\subsection*{Problem 1. The bed and its isotherm}

\textbf{Lecturer:} A gas with one adsorbing component flows through a packed bed that occupies $0\le z\le L$. Let $c$ be the amount of that component per volume of gas between the pellets, and $q$ the amount held by the pellets per unit of their mass. We assume an isothermal bed, plug flow without axial dispersion, and a dilute feed, for which we take the superficial velocity $u$ (volume flow per total cross-section) as constant. With void fraction $\varepsilon$ and mass of solid per bed volume $\rho_b$, the balance on a slice is
\begin{equation}\label{eq:balance}
\varepsilon\frac{\partial c}{\partial t}+u\frac{\partial c}{\partial z}+\rho_b\frac{\partial q}{\partial t}=0 .
\end{equation}
Uptake follows a solid-phase linear driving force with a constant coefficient $k$, toward the Langmuir loading with capacity $q_m$ and affinity $K$:
\begin{equation}\label{eq:ldf}
\frac{\partial q}{\partial t}=k\,[q^*(c)-q],\qquad q^*(c)=\frac{q_mKc}{1+Kc}.
\end{equation}
The bed is clean at $t=0$ and is fed from then on at concentration $c_0$. Write the isotherm in the variables $x=c/c_0$ and $y=q/q_0$, where $q_0=q^*(c_0)$, and compare the equilibrium value $y^*$ with $x$.

\paragraph{Solution.}
\textbf{Student:} Dividing $q^*(c_0x)$ by $q_0$ removes $q_m$:
\begin{equation}\label{eq:iso}
y^*(x)=\frac{(1+Kc_0)\,x}{1+Kc_0x}=\frac{x}{r+(1-r)x},\qquad r=\frac{1}{1+Kc_0}.
\end{equation}
For $Kc_0>0$ we have $0<r<1$, and the difference
\begin{equation}\label{eq:gap}
y^*-x=\frac{(1-r)\,x(1-x)}{r+(1-r)x}
\end{equation}
is positive for $0<x<1$. But then $r$ is no constant of the adsorbent, because it contains the feed.

\textbf{Lecturer:} It describes the part of the isotherm that the feed covers. Since $q_0/q_m=1-r$, a small $r$ means that the feed nearly fills the capacity, while $r\to1$ gives the straight line $y^*=x$.

\subsection*{Problem 2. A front of fixed shape}

\textbf{Lecturer:} Look for a solution that depends on $z$ and $t$ through the single variable $\tau=t-z/w$, with $x=y=0$ far ahead ($\tau\to-\infty$) and $x=y=1$ far behind ($\tau\to+\infty$). We call it a constant pattern. Find its speed $w$ and the relation between $y$ and $x$.

\paragraph{Solution.}
\textbf{Student:} Why should one exist? With a finite uptake rate some molecules run ahead of the rest, so I expect the front to keep spreading.

\textbf{Lecturer:} Set the lag aside for a moment and put $q=q^*(c)$ into \eqref{eq:balance}. A level $x$ then moves at the speed
\begin{equation}
w_{\mathrm{eq}}(x)=\frac{u}{\varepsilon+\dfrac{\rho_bq_0}{c_0}\dfrac{dy^*}{dx}},\qquad \frac{dy^*}{dx}=\frac{r}{[r+(1-r)x]^2}.
\end{equation}
The slope falls as $x$ rises, so high concentrations move faster than low ones. The isotherm thus steepens the front, and we are asking for the shape at which this steepening balances your spreading.

\textbf{Student:} Then I restore the lag and use $\partial/\partial t=d/d\tau$ and $\partial/\partial z=-w^{-1}d/d\tau$. Equation \eqref{eq:balance} becomes
\begin{equation}
\Bigl(\frac{u}{w}-\varepsilon\Bigr)c_0\frac{dx}{d\tau}=\rho_bq_0\frac{dy}{d\tau}.
\end{equation}
Integration from the clean side gives $(u/w-\varepsilon)c_0x=\rho_bq_0y$. On the saturated side $x=y=1$, so the two coefficients are equal:
\begin{equation}\label{eq:speed}
w=\frac{uc_0}{\varepsilon c_0+\rho_bq_0},\qquad y=x .
\end{equation}
That looks wrong: the isotherm is curved, and I have found a straight line.

\textbf{Lecturer:} The line $y=x$ is the loading that the material balance requires inside the moving front. The curve $y^*(x)$ is the loading that the solid would reach if the gas stayed at $x$. The gap \eqref{eq:gap} between them is the driving force for uptake in \eqref{eq:ldf}.

\subsection*{Problem 3. The time between two levels}

\textbf{Lecturer:} An observer at a fixed position watches the pattern pass. Find the time in which the concentration rises from $x_1$ to $x_2$, with $0<x_1<x_2<1$, and evaluate it between $1/10$ and $9/10$.

\paragraph{Solution.}
\textbf{Student:} I divide \eqref{eq:ldf} by $q_0$, put $y=x$ and use \eqref{eq:gap}:
\begin{equation}\label{eq:ode}
\frac{dx}{dt}=k(1-r)\,\frac{x(1-x)}{r+(1-r)x}.
\end{equation}
Because $r+(1-r)x=r(1-x)+x$, the variables separate into partial fractions,
\begin{equation}
k(1-r)\,dt=\Bigl(\frac{r}{x}+\frac{1}{1-x}\Bigr)dx ,
\end{equation}
and integration gives
\begin{equation}\label{eq:width}
\boxed{\,t_2-t_1=\frac{r\ln\dfrac{x_2}{x_1}+\ln\dfrac{1-x_1}{1-x_2}}{k(1-r)}\,}
\end{equation}
I must have lost something, because neither the length of the bed nor the flow appears.

\textbf{Lecturer:} Neither occurs in \eqref{eq:ode}. Position and velocity enter through $\tau=t-z/w$, which shifts the curve in time and leaves its shape alone. At fixed $k$ and $c_0$, a faster flow makes the zone thicker in space, since its thickness is $w(t_2-t_1)$, and moves it faster by the same factor. For $x_1=1/10$ and $x_2=9/10$ both logarithms equal $\ln9$, so the width is
\begin{equation}\label{eq:dt}
\Delta t=\frac{1+r}{1-r}\,\frac{\ln9}{k}=\Bigl(1+\frac{2}{Kc_0}\Bigr)\frac{\ln9}{k}.
\end{equation}

\textbf{Student:} This diverges for a linear isotherm, and it refuses to vanish for an infinitely strong adsorbent.

\textbf{Lecturer:} At $r=1$ the right side of \eqref{eq:ode} is zero, so no constant pattern joins $x=0$ to $x=1$. As $r\to0$ the width falls to $(\ln9)/k$, because a pellet still fills at the finite rate $k(1-y)$. Between these limits, \eqref{eq:ode} shows that the leading edge grows as $\exp[k(1-r)t/r]$, while $1-x$ in the trailing edge decays as $\exp[-k(1-r)t]$. The leading edge has the larger rate, by the factor $1/r$.

\subsection*{Problem 4. When the front arrives}

\textbf{Lecturer:} Add the premise that the outlet curve has the shape of the constant pattern. Find the breakthrough time $t_b$ at which the outlet reaches a permitted level $x_b$.

\paragraph{Solution.}
\textbf{Student:} Equation \eqref{eq:width} gives differences of times, so I need one fixed point. I would put $x=1/2$ at $t=L/w$.

\textbf{Lecturer:} Let the material balance fix it. Integrate \eqref{eq:balance} over the bed and over time, from the clean state to saturation. What has entered and not left is what the bed holds:
\begin{equation}
uc_0\int_0^\infty[1-x(L,t)]\,dt=(\varepsilon c_0+\rho_bq_0)L .
\end{equation}
For a rising outlet curve, integration by parts turns this into a condition on the mean arrival time,
\begin{equation}\label{eq:mean}
\int_0^1t(x)\,dx=\frac{L}{w}\equiv t_s ,
\end{equation}
where $t_s$ is called the stoichiometric time. We place the pattern so that it has this mean.

\textbf{Student:} By \eqref{eq:width}, $t(x)$ is a constant plus $[r\ln x-\ln(1-x)]/[k(1-r)]$. Both $\ln x$ and $\ln(1-x)$ integrate to $-1$ over the unit interval, so this term has the mean $1/k$. Therefore
\begin{equation}\label{eq:arrival}
t(x)=t_s-\frac{\Lambda(x)}{k},\qquad \Lambda(x)=1-\frac{r\ln x-\ln(1-x)}{1-r}.
\end{equation}
Since $\Lambda(1/2)=1-\ln2$, the half-height comes earlier than I guessed, by $(1-\ln2)/k$ whatever the value of $r$.

\textbf{Lecturer:} Now put $x=x_b$:
\begin{equation}\label{eq:tb}
t_b=\frac{L-L_u}{w},\qquad L_u=\frac{w\,\Lambda(x_b)}{k}.
\end{equation}
The feed delivered up to $t_b$ would saturate a length $wt_b=L-L_u$. Like the width, $L_u$ does not depend on $L$.

\subsection*{Problem 5. The short bed}

\textbf{Student:} I still object. For a bed shorter than $L_u$, equation \eqref{eq:tb} predicts breakthrough before the gas is switched on.

\textbf{Lecturer:} Such a bed violates the premise of Problem 4. The inlet imposes a step, and the step needs some distance to become the pattern. Find that distance in the limit $r\to0$, where $y^*=1$ for $x>0$ and $y^*=0$ for $x=0$. Use the variables
\begin{equation}
\theta=k\Bigl(t-\frac{\varepsilon z}{u}\Bigr),\qquad \zeta=\frac{k\rho_bq_0z}{uc_0},
\end{equation}
and write $N$ for the value of $\zeta$ at the outlet.

\paragraph{Solution.}
\textbf{Student:} The carrier gas that entered at $t=0$ reaches each position at $\theta=0$. Equations \eqref{eq:balance} and \eqref{eq:ldf} become
\begin{equation}
\frac{\partial x}{\partial\zeta}=-\frac{\partial y}{\partial\theta},\qquad \frac{\partial y}{\partial\theta}=y^*-y ,
\end{equation}
with $x=1$ at $\zeta=0$ and $y=0$ at $\theta=0$. Where uptake starts at $\theta=0$, integration gives
\begin{equation}
y=1-e^{-\theta},\qquad x=1-\zeta e^{-\theta}.
\end{equation}
This holds for $\zeta<1$, where $x$ is positive from the start.

\textbf{Lecturer:} Farther in, uptake starts at a later time $\theta_0(\zeta)$, after which $y=1-e^{\theta_0-\theta}$. The balance then gives
\begin{equation}
x=1-e^{-\theta}\Bigl(1+\int_1^\zeta e^{\theta_0(\zeta')}\,d\zeta'\Bigr).
\end{equation}
At $\theta=\theta_0$ the concentration is zero, so the bracket equals $e^{\theta_0}$. Differentiating that equality gives $d\theta_0/d\zeta=1$, and $\theta_0(1)=0$, so $\theta_0=\zeta-1$. Hence
\begin{equation}
x=y=1-e^{-(\theta-\zeta+1)}\qquad(\zeta\ge1,\ \theta\ge\zeta-1).
\end{equation}
At the outlet $\theta-N=k(t-t_s)$, so this is \eqref{eq:arrival} with $r=0$. In this limit the pattern is fully formed in any bed with $N\ge1$, and a shorter bed passes the fraction $1-N$ of the feed concentration as soon as the carrier arrives.

\textbf{Student:} That proves nothing for $r>0$.

\textbf{Lecturer:} For $r>0$ we keep the formed pattern as a premise, with a necessary condition to check. Nothing reaches the outlet before $\theta=0$, and \eqref{eq:arrival} puts breakthrough at $\theta=N-\Lambda(x_b)$. The premise therefore requires
\begin{equation}\label{eq:need}
N>\Lambda(x_b).
\end{equation}

\subsection*{Problem 6. Ammonia on a zeolite guard bed}

\textbf{Lecturer:} Dry nitrogen, treated as an ideal, non-adsorbing carrier at 300 K and 100 kPa, brings 1000 ppm of ammonia by mole to a guard bed 30 cm long, at $u$ = 0.2 m/s. The bed is spent when the outlet reaches 10 ppm. For a model zeolite we assume $q_m$ = 5 mol/kg, $K$ = 200 m$^3$/mol, $k$ = 0.0002 s$^{-1}$, $\rho_b$ = 700 kg/m$^3$ and $\varepsilon$ = 0.4, so the results belong to this model. Taking the pattern as formed, find the width and the service time. Then compare two changes: doubling the length, and adding nitrogen to double the flow at the same ammonia throughput, with $K$ and $k$ held fixed.

\paragraph{Solution.}
\textbf{Student:} The ideal-gas law gives $c_0$ = 0.0401 mol/m$^3$. Then $Kc_0$ = 8.02, $r$ = 0.111 and $q_0$ = 4.45 mol/kg. By \eqref{eq:speed} the front advances 9.28 mm per hour, so $t_s$ = 32.3 h. Equation \eqref{eq:dt} gives a width of 3.81 h, which corresponds to a zone 35.4 mm thick.

The outlet limit is $x_b$ = 0.0100, for which $\Lambda$ = 1.56. Breakthrough precedes $t_s$ by 2.17 h, so $t_b$ = 30.2 h and $L_u$ = 20.1 mm. With $N$ = 23.3, condition \eqref{eq:need} is met.

For the changes, I expect twice the length to give twice the service time. I also expect dilution to help, since it halves $c_0$ and brings the feed closer to the limit.

\textbf{Lecturer:} The same formulas give the following values, and \eqref{eq:need} is met in each column.

\begin{center}
\begin{tabular}{lccc}
\hline
 & original & double length & double flow, half $c_0$ \\
\hline
$r$ & 0.111 & 0.111 & 0.200 \\
$x_b$ & 0.0100 & 0.0100 & 0.0200 \\
$\Lambda(x_b)$ & 1.56 & 1.56 & 1.95 \\
$N$ & 23.3 & 46.6 & 21.0 \\
$t_s$ (h) & 32.3 & 64.7 & 29.1 \\
$\Delta t$ (h) & 3.81 & 3.81 & 4.57 \\
$t_b$ (h) & 30.2 & 62.5 & 26.4 \\
\hline
\end{tabular}
\end{center}

Dilution leaves the ammonia throughput $uc_0$ unchanged but lowers $q_0$ to 4.00 mol/kg, so the front moves faster. It also raises $r$, which widens the front and increases $\Lambda(x_b)$ even though $x_b$ has doubled. Both effects shorten the service time, together by 3.77 h.

\textbf{Student:} And the longer bed gives more than twice the service time, because the same $L_u$ is subtracted from twice the length. The added section delays the whole outlet curve by 32.3 h, and the rise from one tenth to nine tenths of the feed concentration takes 3.81 h at both lengths.

The same steep start and slower approach to saturation appear at both lengths when I plot the outlet curve \eqref{eq:arrival} for the three cases, with $K$ and $k$ fixed and each concentration divided by its own feed value. Doubling the bed only moves the curve, together with its mean $t_s$, from 32.3 h to 64.7 h. Dilution also changes the shape: the curve comes earlier, and its width $\Delta t$ grows from 3.81 h to 4.57 h as $r$ rises from 0.111 to 0.200.

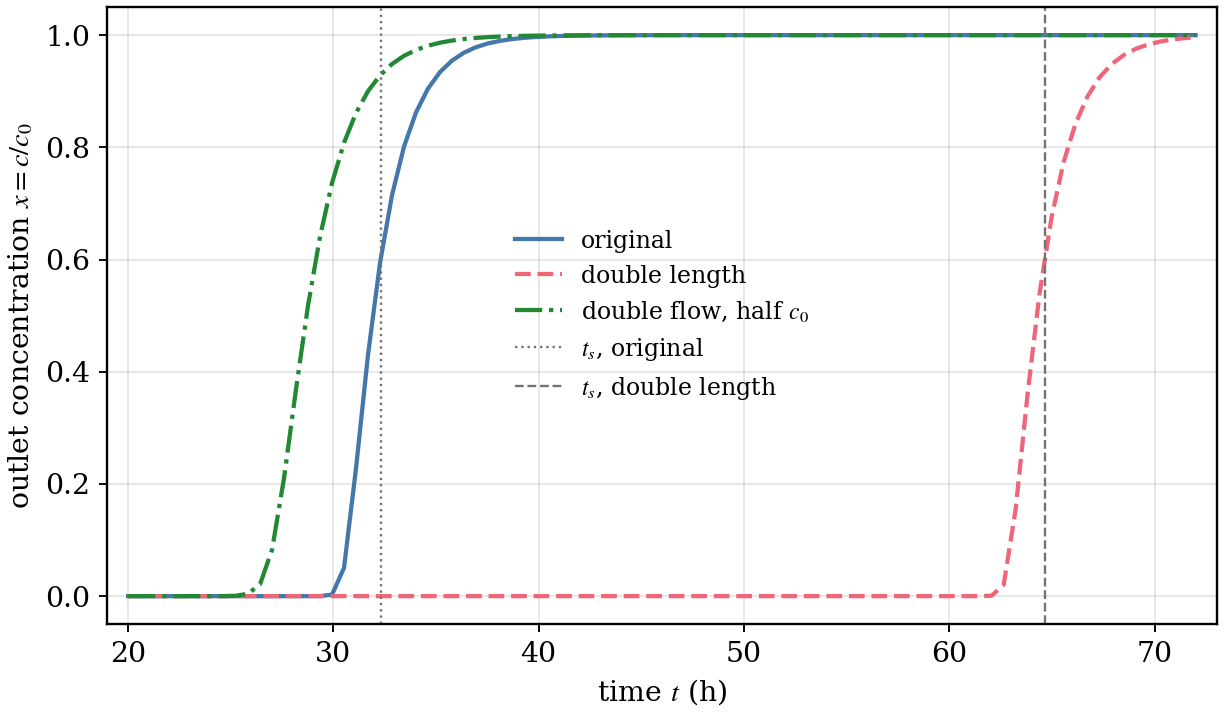

